\section{Spin Hamiltonian of an orbital singlet and the relation between $g$ and $D$}

\subsection{Premises and conventions}

Consider a magnetic ion in a crystal, described within one term of orbital angular momentum $L$ and spin $S$. Its states are spanned by products of an orbital factor and a spin factor. The operators $\mathbf L$ and $\mathbf S$ are dimensionless, so that $\hbar$ is divided out. Cartesian indices $i,j$ that occur twice in a product are summed, unless principal values are meant. The Hamiltonian is
\begin{equation}
H=H_{\mathrm o}+V,\qquad
V=\lambda\,\mathbf L\cdot\mathbf S+\mu_{\mathrm B}\mathbf B\cdot(\mathbf L+2\mathbf S).
\label{eq:H}
\end{equation}
Here $H_{\mathrm o}$ is the crystal-field Hamiltonian, which acts on the orbital factor, and $\lambda\neq0$ is the spin--orbit constant of the term. The free-spin $g$ factor is set to 2. The magnetic moment of the ion is $-\mu_{\mathrm B}(\mathbf L+2\mathbf S)$, which fixes the sign of the Zeeman energy.

Three premises are used.
\begin{enumerate}
\item The lowest eigenstate $|0\rangle$ of $H_{\mathrm o}$, with energy $E_0$, is nondegenerate. The other orbital eigenstates are $|n\rangle$, with energies $E_n>E_0$.
\item $H_{\mathrm o}$ is invariant under the antiunitary orbital time reversal $K$, with $K^2=1$. The operator $\mathbf L$ is Hermitian and odd, $K\mathbf LK^{-1}=-\mathbf L$.
\item The matrix elements of $V$ are small compared with the gaps $E_n-E_0$, and energies are kept to second order in $V$.
\end{enumerate}

\subsection{Orbital matrix elements}

Since $K$ commutes with $H_{\mathrm o}$ and $K^2=1$, the orbital eigenstates can be chosen to satisfy $K|a\rangle=|a\rangle$. Antiunitarity means $\langle Ka|Kb\rangle=\langle a|b\rangle^*$. For two such states it follows that
\begin{equation}
\langle a|L_i|b\rangle=\langle Ka|L_iKb\rangle
=-\langle Ka|K L_i b\rangle=-\langle a|L_i|b\rangle^{*}.
\label{eq:imag}
\end{equation}
Every matrix element of $L_i$ in this basis is therefore imaginary. The diagonal element $\langle0|L_i|0\rangle$ is also real, because $L_i$ is Hermitian, and so it vanishes:
\begin{equation}
\langle0|\mathbf L|0\rangle=0 .
\label{eq:quench}
\end{equation}

Write $\langle0|L_i|n\rangle=\mathrm i\,u_i^{(n)}$ with real $u_i^{(n)}$. Hermiticity gives $\langle n|L_j|0\rangle=-\mathrm i\,u_j^{(n)}$. The tensor that will govern all second-order terms is then
\begin{equation}
\Lambda_{ij}=\sum_{n\neq0}\frac{\langle0|L_i|n\rangle\langle n|L_j|0\rangle}{E_n-E_0}
=\sum_{n\neq0}\frac{u_i^{(n)}u_j^{(n)}}{E_n-E_0}.
\label{eq:Lambda}
\end{equation}
It is real and symmetric, and it has no negative principal value, since each term of the sum is a square for $i=j$ along any axis. Its dimension is that of an inverse energy.

\subsection{Elimination of the excited orbital states}

Expand an eigenstate of $H$ with energy $\mathcal E$ as
\begin{equation}
|\psi\rangle=|0\rangle\otimes|\chi\rangle+\sum_{n\neq0}|n\rangle\otimes|\chi_n\rangle ,
\end{equation}
where $|\chi\rangle$ and $|\chi_n\rangle$ are spin states. Let $V_{ab}=\langle a|V|b\rangle$ denote the orbital matrix element of $V$, which is still an operator on the spin. Projection of $H|\psi\rangle=\mathcal E|\psi\rangle$ onto the orbital states gives
\begin{align}
(\mathcal E-E_0-V_{00})|\chi\rangle&=\sum_{n\neq0}V_{0n}|\chi_n\rangle,
\label{eq:P}\\
(\mathcal E-E_n)|\chi_n\rangle&=V_{n0}|\chi\rangle+\sum_{m\neq0}V_{nm}|\chi_m\rangle .
\label{eq:Q}
\end{align}
For the states that grow out of the orbital singlet, $\mathcal E-E_0$ is of first order in $V$, and $|\chi_n\rangle$ is of first order as well. To that order, equation~(\ref{eq:Q}) yields
\begin{equation}
|\chi_n\rangle=-\frac{V_{n0}}{E_n-E_0}|\chi\rangle .
\end{equation}
The corrections to $|\chi_n\rangle$ are of second order. They enter equation~(\ref{eq:P}) multiplied by $V_{0n}$, and hence in third order. Measured from $E_0$, the effective Hamiltonian acting on $|\chi\rangle$ is thus
\begin{equation}
H_{\mathrm{eff}}=V_{00}-\sum_{n\neq0}\frac{V_{0n}V_{n0}}{E_n-E_0}.
\label{eq:second}
\end{equation}

The first term follows from equation~(\ref{eq:quench}), which removes both contributions linear in $\mathbf L$:
\begin{equation}
V_{00}=2\mu_{\mathrm B}\mathbf B\cdot\mathbf S .
\end{equation}
In the second term the spin Zeeman energy drops out, because $\langle0|n\rangle=0$. What remains is
\begin{equation}
V_{0n}=\langle0|L_i|n\rangle\,(\lambda S_i+\mu_{\mathrm B}B_i),
\end{equation}
and likewise for $V_{n0}$. Insertion into equation~(\ref{eq:second}) gives
\begin{equation}
H_{\mathrm{eff}}=2\mu_{\mathrm B}\mathbf B\cdot\mathbf S
-\Lambda_{ij}(\lambda S_i+\mu_{\mathrm B}B_i)(\lambda S_j+\mu_{\mathrm B}B_j).
\label{eq:square}
\end{equation}

\subsection{The Pryce spin Hamiltonian}

The product in equation~(\ref{eq:square}) has two cross terms, $\lambda\mu_{\mathrm B}\Lambda_{ij}S_iB_j$ and $\lambda\mu_{\mathrm B}\Lambda_{ij}B_iS_j$. They are equal because $\Lambda_{ij}$ is symmetric and $\mathbf B$ is a classical field. Collecting powers of $\mathbf B$ gives
\begin{equation}
H_{\mathrm{eff}}=\mu_{\mathrm B}B_i\,g_{ij}S_j+S_iD_{ij}S_j-\mu_{\mathrm B}^2\Lambda_{ij}B_iB_j,
\label{eq:pryce}
\end{equation}
with
\begin{equation}
g_{ij}=2(\delta_{ij}-\lambda\Lambda_{ij}),\qquad
D_{ij}=-\lambda^2\Lambda_{ij}.
\label{eq:gD}
\end{equation}
The $g$ shift is of first order in $\lambda$ and the zero-field term of second order. The same tensor appears in both, so they share their principal axes. For $\lambda>0$ no principal value of $g$ exceeds 2, since $\Lambda_{ij}$ has no negative principal value.

\subsection{Temperature-independent susceptibility}

The last term of equation~(\ref{eq:pryce}) does not contain the spin. It shifts all $2S+1$ levels equally and leaves their thermal populations unchanged. The moment that it contributes per ion is
\begin{equation}
m_i=-\frac{\partial}{\partial B_i}\left(-\mu_{\mathrm B}^2\Lambda_{kl}B_kB_l\right)
=2\mu_{\mathrm B}^2\Lambda_{ij}B_j ,
\end{equation}
where the factor 2 comes from the symmetry of $\Lambda_{ij}$. Let $N$ be the number of ions per volume, and take the field at each ion as $\mathbf B=\mu_0\mathbf H$. The magnetization $N\mathbf m$ then gives the dimensionless SI susceptibility
\begin{equation}
\chi^{\mathrm{TIP}}_{ij}=2N\mu_0\mu_{\mathrm B}^2\Lambda_{ij}.
\label{eq:tip}
\end{equation}

\subsection{Axial and rhombic parameters}

Let $x,y,z$ be the principal axes, with principal values $D_x,D_y,D_z$. Define
\begin{equation}
D=D_z-\tfrac12(D_x+D_y),\qquad E=\tfrac12(D_x-D_y).
\label{eq:DEdef}
\end{equation}
The $x$ and $y$ terms can be written through their sum and difference:
\begin{equation}
D_xS_x^2+D_yS_y^2=\tfrac12(D_x+D_y)(S_x^2+S_y^2)+E(S_x^2-S_y^2).
\end{equation}
With $S_x^2+S_y^2=S(S+1)-S_z^2$, the zero-field Hamiltonian becomes
\begin{equation}
S_iD_{ij}S_j=D\left[S_z^2-\tfrac13S(S+1)\right]+E(S_x^2-S_y^2)
+\tfrac13S(S+1)(D_x+D_y+D_z).
\label{eq:DE}
\end{equation}
The last term is a common shift of all levels.

The tensor $\Lambda_{ij}$ can now be eliminated. Equation~(\ref{eq:gD}) gives $\Lambda_{ij}=(2\delta_{ij}-g_{ij})/(2\lambda)$, and therefore
\begin{equation}
D_{ij}=\frac{\lambda}{2}\,(g_{ij}-2\delta_{ij}).
\label{eq:tensorrel}
\end{equation}
The isotropic part $2\delta_{ij}$ cancels in both combinations of equation~(\ref{eq:DEdef}):
\begin{equation}
D=\frac{\lambda}{2}\left[g_z-\tfrac12(g_x+g_y)\right],\qquad
E=\frac{\lambda}{4}(g_x-g_y).
\label{eq:relation}
\end{equation}
With $g_\parallel=g_z$ and $g_\perp=\frac12(g_x+g_y)$, the first relation reads
\begin{equation}
D=\frac{\lambda}{2}(g_\parallel-g_\perp).
\label{eq:axial}
\end{equation}
Neither the gaps nor the orbital matrix elements appear in these relations. They hold under the three premises, to second order in $V$.

\subsection{A trigonal model of V$^{3+}$ in Al$_2$O$_3$}

The ion V$^{3+}$ has the configuration $3d^2$, for which Hund's rules give $S=1$ and $L=3$. The model assumes that a cubic field leaves the orbital triplet $T_1$ of this term lowest. It retains that triplet alone, and adds a field with a threefold axis along the cubic direction $\mathbf n=(1,1,1)/\sqrt3$.

\paragraph{Orbital moment in the triplet.}
For a unit vector $\mathbf a$, let $|\mathbf a\rangle$ be the $L=3$ state with zero angular momentum along $\mathbf a$, obtained by rotating one such state. Two of these states overlap as
\begin{equation}
\langle\mathbf a|\mathbf b\rangle=P_3(\mathbf a\cdot\mathbf b),\qquad
P_3(t)=\tfrac12(5t^3-3t).
\end{equation}
Let $x,y,z$ now denote the cubic axes. Since $P_3(0)=0$, the states $|x\rangle,|y\rangle,|z\rangle$ are orthonormal. Cubic rotations permute them up to signs, and a quarter turn about $z$ has the character 1 of $T_1$, so they span the triplet. A rotation of $|x\rangle$ by $\theta$ about $z$ gives
\begin{equation}
\langle y|\mathrm e^{-\mathrm i\theta L_z}|x\rangle=P_3(\sin\theta).
\end{equation}
The derivative at $\theta=0$ is
\begin{equation}
-\mathrm i\langle y|L_z|x\rangle=P_3'(0)=-\tfrac32 .
\end{equation}
For an angular momentum $\mathbf l$ of length 1, acting on the vectors $x,y,z$, the polynomial $P_1(t)=t$ replaces $P_3$, and the corresponding derivative is $+1$. The diagonal elements of $L_z$ vanish, as do its elements with $|z\rangle$, and the same is true of $l_z$. The other components follow by cyclic permutation. Within the triplet, $\mathbf L$ therefore acts as $-\frac32\mathbf l$.

The model further multiplies these matrix elements by an assumed orbital reduction factor $k$, so that
\begin{equation}
\mathbf L=-\tfrac{3k}{2}\,\mathbf l .
\label{eq:Ltriplet}
\end{equation}
A real factor keeps $\mathbf L$ Hermitian and odd under $K$, which are the properties that premise 2 requires.

\paragraph{Trigonal splitting.}
The phase of $|z\rangle$ can be chosen so that $K|z\rangle=|z\rangle$. Rotations commute with $K$, and hence $|x\rangle$ and $|y\rangle$ are invariant as well. The matrix of $H_{\mathrm o}$ is then real and symmetric. The threefold rotation permutes the three states cyclically, which makes all diagonal elements equal to some $p$ and all off-diagonal elements equal to some $q$. The state
\begin{equation}
|0\rangle=\tfrac{1}{\sqrt3}\left(|x\rangle+|y\rangle+|z\rangle\right)
\end{equation}
has energy $p+2q$, and the two states orthogonal to it have energy $p-q$. The model assumes a positive trigonal gap $\Delta=-3q$, so that the singlet lies lowest.

\paragraph{Spin-Hamiltonian parameters.}
On a vector $\mathbf v$ of the triplet, the component of $\mathbf l$ along a unit vector $\mathbf u$ acts as $\mathrm i\,\mathbf u\times\mathbf v$. The singlet is the vector $\mathbf n$. For $\mathbf u=\mathbf n$ the result is zero. For $\mathbf u\perp\mathbf n$ it is a vector of unit length within the doublet. Equations~(\ref{eq:Lambda}) and~(\ref{eq:Ltriplet}) give
\begin{equation}
\Lambda_\parallel=0,\qquad \Lambda_\perp=\frac{9k^2}{4\Delta},
\end{equation}
and equation~(\ref{eq:gD}) then yields
\begin{equation}
g_\parallel=2,\qquad g_\perp=2-\frac{9k^2\lambda}{2\Delta},\qquad
D=\frac{9k^2\lambda^2}{4\Delta},\qquad E=0.
\label{eq:model}
\end{equation}
These values satisfy equation~(\ref{eq:axial}). For $S=1$ the levels $M_S=\pm1$ lie above $M_S=0$ by $D$.

\paragraph{Third-order correction.}
The zero-field model has nine states and can be solved in closed form, which measures the terms beyond second order. Set $a=3k\lambda/2$ and quantize along $\mathbf n$. Apart from a constant,
\begin{equation}
H=\Delta\,l_n^2-a\,\mathbf l\cdot\mathbf S ,
\end{equation}
and $M=m_l+M_S$ is conserved. For $M=1$, the states $|m_l,M_S\rangle=|0,1\rangle$ and $|1,0\rangle$ have energies $0$ and $\Delta$ and are coupled by $-a$. The case $M=-1$ has the same energies. For $M=0$, the state $|0,0\rangle$ has energy $0$. It is coupled by $-\sqrt2\,a$ to the symmetric combination of $|1,-1\rangle$ and $|-1,1\rangle$, whose energy is $\Delta+a$. The difference between the lower roots of the two problems is
\begin{equation}
D_9=\tfrac12\left[\sqrt{(\Delta+a)^2+8a^2}-\sqrt{\Delta^2+4a^2}-a\right]
=\frac{a^2}{\Delta}-\frac{2a^3}{\Delta^2}+\dots
\label{eq:nine}
\end{equation}
The leading term is the $D$ of equation~(\ref{eq:model}). For $\lambda>0$ the next term reduces it by the fraction $2a/\Delta$.

\paragraph{Numerical illustration.}
Take the assumed values $\lambda=$ 12~meV, $\Delta=$ 120~meV and $k=$ 0.7, with an assumed density of $N=$ 0.1~nm$^{-3}$ for the V$^{3+}$ ions. Equation~(\ref{eq:model}) gives $g_\perp=$ 1.780, while $g_\parallel=2$. The relation~(\ref{eq:axial}) then gives
\begin{equation}
D=\frac{\lambda}{2}(g_\parallel-g_\perp)=1.32~\mathrm{meV}.
\end{equation}
From equation~(\ref{eq:tip}), the temperature-independent susceptibility perpendicular to the axis is 1.24 parts per million in SI units, and the parallel component is zero.

The ratio $a/\Delta$ is 0.105, and the nine-state splitting of equation~(\ref{eq:nine}) is $D_9=$ 1.04~meV. For these parameters the second-order $D$ exceeds the splitting of the full model by 27 per cent.

The ratio $a/\Delta$ is the only parameter on which the zero-field splitting in units of $\Delta$ depends, and the plot shows this splitting in second order, through third order and for the full nine-state model. The second-order curve rises increasingly above the nine-state result as the ratio grows. At the marked value $a/\Delta=$ 0.105 of the illustration, the third-order term accounts for nearly all of the difference.

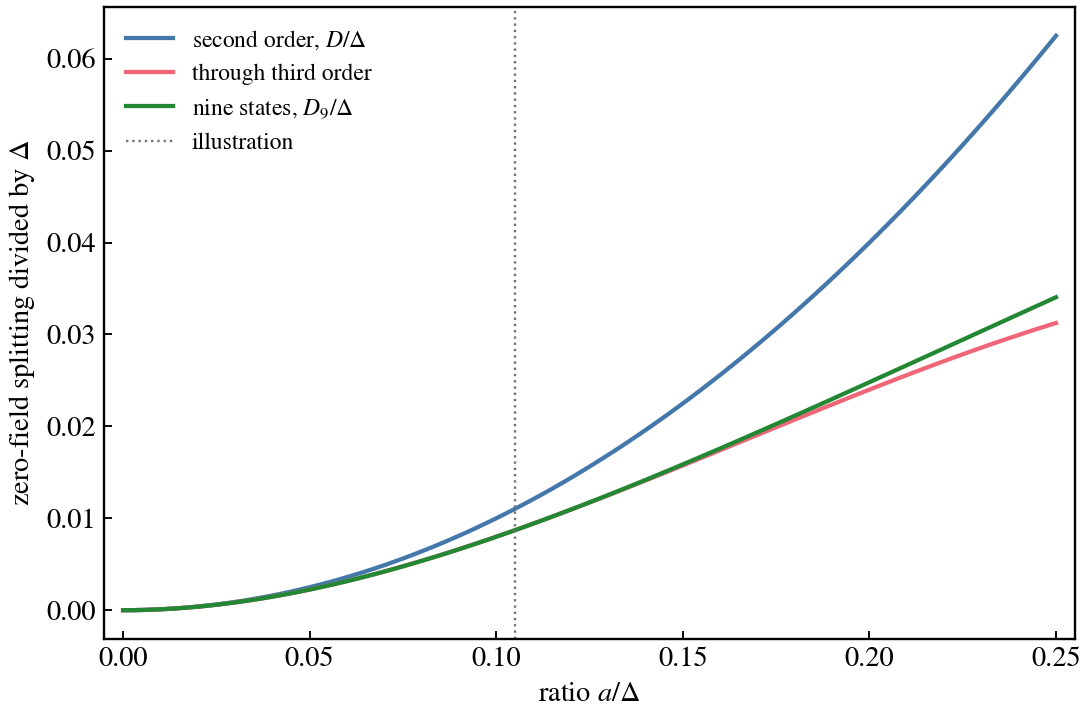

